\section*{Response of the $s_\pm$ transition temperature in a two-pocket model}

I want the sign and size of the shift of $T_c$ when one ingredient of a spin-fluctuation superconductor is changed. I use a two-pocket model as a stand-in for BaFe$_2$As$_2$. Its parameters are assumed, and the results are the model's.

\subsection*{The pairing vertex}

I take one band with $\xi_{-k}=\xi_k$, measured from the chemical potential, and the interaction $U\sum_i n_{i\uparrow}n_{i\downarrow}$ with $U>0$. Propagators carry no self-energy, vertices are static, and a positive vertex is repulsive. With $M$ sites and the Fermi function $n_F$, the bubble per spin and site is
\begin{equation}
\Pi(q)=\frac1M\sum_k\frac{n_F(\xi_k)-n_F(\xi_{k+q})}{\xi_{k+q}-\xi_k}.
\label{bubble}
\end{equation}
For the scattering $(k\uparrow,-k\downarrow)\to(k'\uparrow,-k'\downarrow)$ I keep the bare $U$ and two series that are irreducible in the particle-particle channel. The crossed particle-hole ladder carries momentum $k+k'$ and gains a factor $U\Pi$ with each rung. The chain of bubbles carries $k-k'$ and gains $-U\Pi$ with each bubble; because $U$ joins opposite spins, the number of bubbles is even. If $U\Pi<1$ at every $q$, the geometric sums give
\begin{equation}
\Gamma=U+\frac{U^2\Pi(k+k')}{1-U\Pi(k+k')}+\frac{U^3\Pi^2(k-k')}{1-U^2\Pi^2(k-k')}.
\end{equation}
With $\chi_s=\Pi/(1-U\Pi)$ and $\chi_c=\Pi/(1+U\Pi)$, the ladder is $U^2\chi_s$ and the chain is $\tfrac12U^2(\chi_s-\chi_c)$. In the gap equation the substitution $k'\to-k'$ moves the ladder to momentum $k-k'$, with a plus sign for an even (singlet) gap and a minus sign for an odd (triplet) gap. The constant $U$ drops out for an odd gap. This gives the Berk--Schrieffer interaction at $q=k-k'$,
\begin{equation}
V_s=U+\tfrac32U^2\chi_s-\tfrac12U^2\chi_c,\qquad
V_t=-\tfrac12U^2\chi_s-\tfrac12U^2\chi_c .
\end{equation}
As a check, a pair with equal spins is joined by the odd chains, whose sum $-U^2\Pi/(1-U^2\Pi^2)$ equals $V_t$.

In terms of $x=U\Pi$ the singlet vertex is $V_s=Ug(x)$, where
\begin{equation}
g(x)=\frac{1+x+x^2}{1-x^2}=1+x+2x^2+x^3+2x^4+\dots,\qquad
g'(x)=\frac{1+4x+x^2}{(1-x^2)^2}.
\label{g}
\end{equation}
All coefficients of the series are positive. For $0\le x<1$, therefore, $V_s$ is repulsive, and both $g$ and $xg'$ increase with $x$.

\subsection*{Two pockets}

I put a hole pocket at $k=0$ and an electron pocket at $Q$, with $2Q$ a reciprocal lattice vector. Their constant densities of states per spin and site are $N_h=N(1+\delta)$ and $N_e=N(1-\delta)$, with $|\delta|<1$. I assume that the vertex acts for $|\xi|<E_c$, and that $\Pi$ takes two temperature-independent values: $\Pi_0$ for transfers within a pocket and $\Pi_Q$ for transfers between pockets. At low temperature the $q\to0$ limit of Eq.~(\ref{bubble}) is the total density of states, so I set $\Pi_0=2N$.

An odd gap sums to zero on each pocket, so this piecewise constant vertex gives no triplet pairing. For singlets I write $x_0=U\Pi_0$, $x_Q=U\Pi_Q$, $v=Ug(x_0)$ and $w=Ug(x_Q)$. The linearized BCS gap equation is
\begin{equation}
\lambda\begin{pmatrix}\Delta_h\\ \Delta_e\end{pmatrix}
=-\begin{pmatrix}vN_h&wN_e\\ wN_h&vN_e\end{pmatrix}
\begin{pmatrix}\Delta_h\\ \Delta_e\end{pmatrix},\qquad
\frac1\lambda=\int_0^{E_c}\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT_c}.
\label{gap}
\end{equation}
A transition needs $\lambda>0$. For $k_BT_c\ll E_c$, with Euler's constant $\gamma$,
\begin{equation}
k_BT_c=\frac{2e^\gamma}{\pi}E_c\,e^{-1/\lambda}.
\label{tc}
\end{equation}
The first row of Eq.~(\ref{gap}) reads $(\lambda+vN_h)\Delta_h=-wN_e\Delta_e$, so a positive $\lambda$ forces opposite signs on the two gaps. This is the $s_\pm$ state. Its eigenvalue and gap ratio are
\begin{equation}
\lambda=N(\rho-v),\qquad
\frac{\Delta_e}{\Delta_h}=-\frac{\rho+v\delta}{w(1-\delta)},\qquad
\rho=\sqrt{w^2-(w^2-v^2)\delta^2}.
\label{eig}
\end{equation}
Since $\rho^2-v^2=(w^2-v^2)(1-\delta^2)$, pairing requires $w>v$. I therefore work in the range $0<x_0<x_Q<1$. My reference state has $\delta=0$, where $\Delta_e=-\Delta_h$ and
\begin{equation}
\lambda=N(w-v)=NUD,\qquad D=g(x_Q)-g(x_0).
\label{ref}
\end{equation}
The other eigenvector has equal gaps and the eigenvalue $-N(w+v)$.

\subsection*{Predictions by reasoning}

For a parameter $p$ other than $E_c$ I define $S_p=\partial\ln\lambda/\partial\ln p$. By Eq.~(\ref{tc}), the step $p\to p(1+\eta)$ at fixed $E_c$ moves $T_c$ to $T_c'$ with
\begin{equation}
\ln\frac{T_c'}{T_c}=\frac{S_p}{\lambda}\,\eta+O(\eta^2).
\label{resp}
\end{equation}

\paragraph{A stronger peak at $Q$.} Raising $\Pi_Q$ raises $w$, which connects gaps of opposite sign, so $T_c$ rises. As $x_Q\to1$ the pole $g\sim3/[2(1-x_Q)]$ gives $S_Q\sim1/(1-x_Q)$. This Stoner factor is my first estimate of the size.

\paragraph{A peak at $q=0$.} Here I release the condition $\Pi_0=2N$ and raise $\Pi_0$ at fixed $N$. This raises $v$, which connects gaps of equal sign. Both eigenvalues drop by $N\,dv$, so both $s$-wave states are suppressed and $T_c$ falls. Because $xg'$ is smaller at $x_0$ than at $x_Q$, I expect $|S_0|<S_Q$.

\paragraph{A larger $U$.} Both $v$ and $w$ grow, but the bare $U$ cancels in $w-v$. By Eq.~(\ref{g}), what remains is a power series in $U$ with positive coefficients, starting with $\lambda=NU^2(\Pi_Q-\Pi_0)+\dots$. Hence $T_c$ rises, and $S_U>2$.

\paragraph{A larger density of states.} I raise $N$ at fixed $\Pi_Q$ and let $\Pi_0=2N$ follow. More states take part in pairing, but $v$ grows too, so $S_N<1$. Now $\lambda=x_0D/2$ vanishes both at $x_0=0$ and at $x_0=x_Q$. The response must be positive at small $N$ and negative near the upper end.

\paragraph{Unequal pockets.} Turning on $\delta$ leaves the trace $-2Nv$ of the kernel in Eq.~(\ref{gap}) unchanged and shrinks the magnitude of its determinant, $-N^2(w^2-v^2)(1-\delta^2)$. The positive eigenvalue therefore falls, at order $\delta^2$, and $T_c$ falls with it. Each gap is driven by the states of the other pocket, so I expect the larger gap on the pocket with fewer states.

\subsection*{Calculation}

Differentiating Eq.~(\ref{ref}) gives
\begin{equation}
S_Q=\frac{x_Qg'(x_Q)}{D},\quad
S_0=-\frac{x_0g'(x_0)}{D},\quad
S_U=1+S_Q+S_0,\quad
S_N=1+S_0 ,
\end{equation}
and expanding Eq.~(\ref{eig}) gives, with $\lambda$ taken at $\delta=0$,
\begin{equation}
\ln\frac{T_c'}{T_c}=-\frac{w+v}{2w\lambda}\,\delta^2+O(\delta^4),\qquad
\frac{\Delta_e}{\Delta_h}=-1-\Big(1+\frac vw\Big)\delta+O(\delta^2).
\label{imb}
\end{equation}

I assume $U=1$~eV, $N=0.15$~eV$^{-1}$, $\Pi_Q=0.7$~eV$^{-1}$ and $E_c=20$~meV. Then $x_0=0.30$, $x_Q=0.70$, $v=1.53$~eV and $w=4.29$~eV, so that $\lambda=0.415$ and $T_c=23.6$~K.

I apply a step $\eta=0.02$ to each of the four parameters in turn, and separately set $\delta=0.2$. The predicted column comes from Eqs.~(\ref{resp}) and (\ref{imb}). The last three columns come from evaluating Eqs.~(\ref{eig}) and (\ref{tc}) at the changed parameters.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $S_p$ & predicted $\ln(T_c'/T_c)$ & recomputed $\ln(T_c'/T_c)$ & new $\lambda$ & $T_c'$ (K)\\
\hline
$\Pi_Q$ up & $4.17$ & $0.2011$ & $0.1941$ & $0.451$ & $28.7$\\
$\Pi_0$ up & $-0.300$ & $-0.0145$ & $-0.0147$ & $0.412$ & $23.3$\\
$U$ up & $4.87$ & $0.2349$ & $0.2254$ & $0.458$ & $29.6$\\
$N$ up & $0.700$ & $0.0337$ & $0.0329$ & $0.421$ & $24.4$\\
$\delta$ on & -- & $-0.0653$ & $-0.0678$ & $0.404$ & $22.1$\\
\hline
\end{tabular}
\end{center}

Each predicted shift has the sign of the recomputed one and lies within 5 per cent of it. At the highest $T_c'$ in the table, the integral in Eq.~(\ref{gap}) differs from the logarithm used in Eq.~(\ref{tc}) by 0.004 per cent.

The Stoner estimate of $S_Q$ is 3.33, below the calculated 4.17. The same relative step acts 13.9 times more strongly on $\Pi_Q$ than on $\Pi_0$ in linear response. The step in $U$ gives the largest shift, raising $T_c$ by 25 per cent. With unequal pockets the gap ratio is $-1.32$, against $-1.27$ at first order: the sign change survives, and the electron pocket, which has fewer states, carries the larger gap.

The response to $N$ changes sign where $S_N=0$, that is, where
\begin{equation}
g(x_0)+x_0\,g'(x_0)=g(x_Q).
\end{equation}
The left side increases with $x_0$, so there is a single root, $x_0=0.455$, corresponding to $N=0.228$~eV$^{-1}$. At fixed $U$, $\Pi_Q$ and $E_c$, this density of states maximizes $T_c$. My reference state lies below it and gains from added states. For a second assumed value, $N=0.3$~eV$^{-1}$, which lies above it, I find $S_N=-3.47$: there the added intrapocket repulsion outweighs the added states, and raising $N$ lowers $T_c$.

The plot below shows $T_c$ from Eqs.~(\ref{eig}) and (\ref{tc}) against $N$, with $\Pi_0=2N$ following and with $U=1$~eV and $E_c=20$~meV fixed. For equal pockets and $\Pi_Q=0.7$~eV$^{-1}$, $T_c$ forms a dome that peaks at 35.6~K, where $S_N=0$, and falls to zero both at small $N$ and as $x_0$ approaches $x_Q$, at $N=0.35$~eV$^{-1}$. Raising $\Pi_Q$ by the step $\eta=0.02$ lifts the whole dome, while unequal pockets with $\delta=0.2$ lower it.

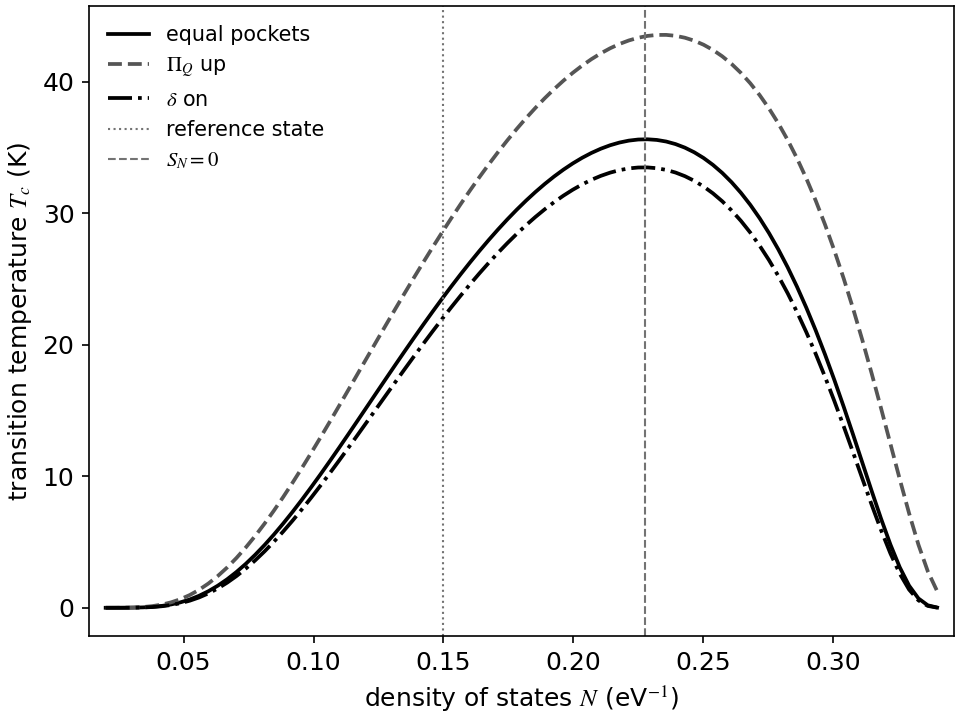

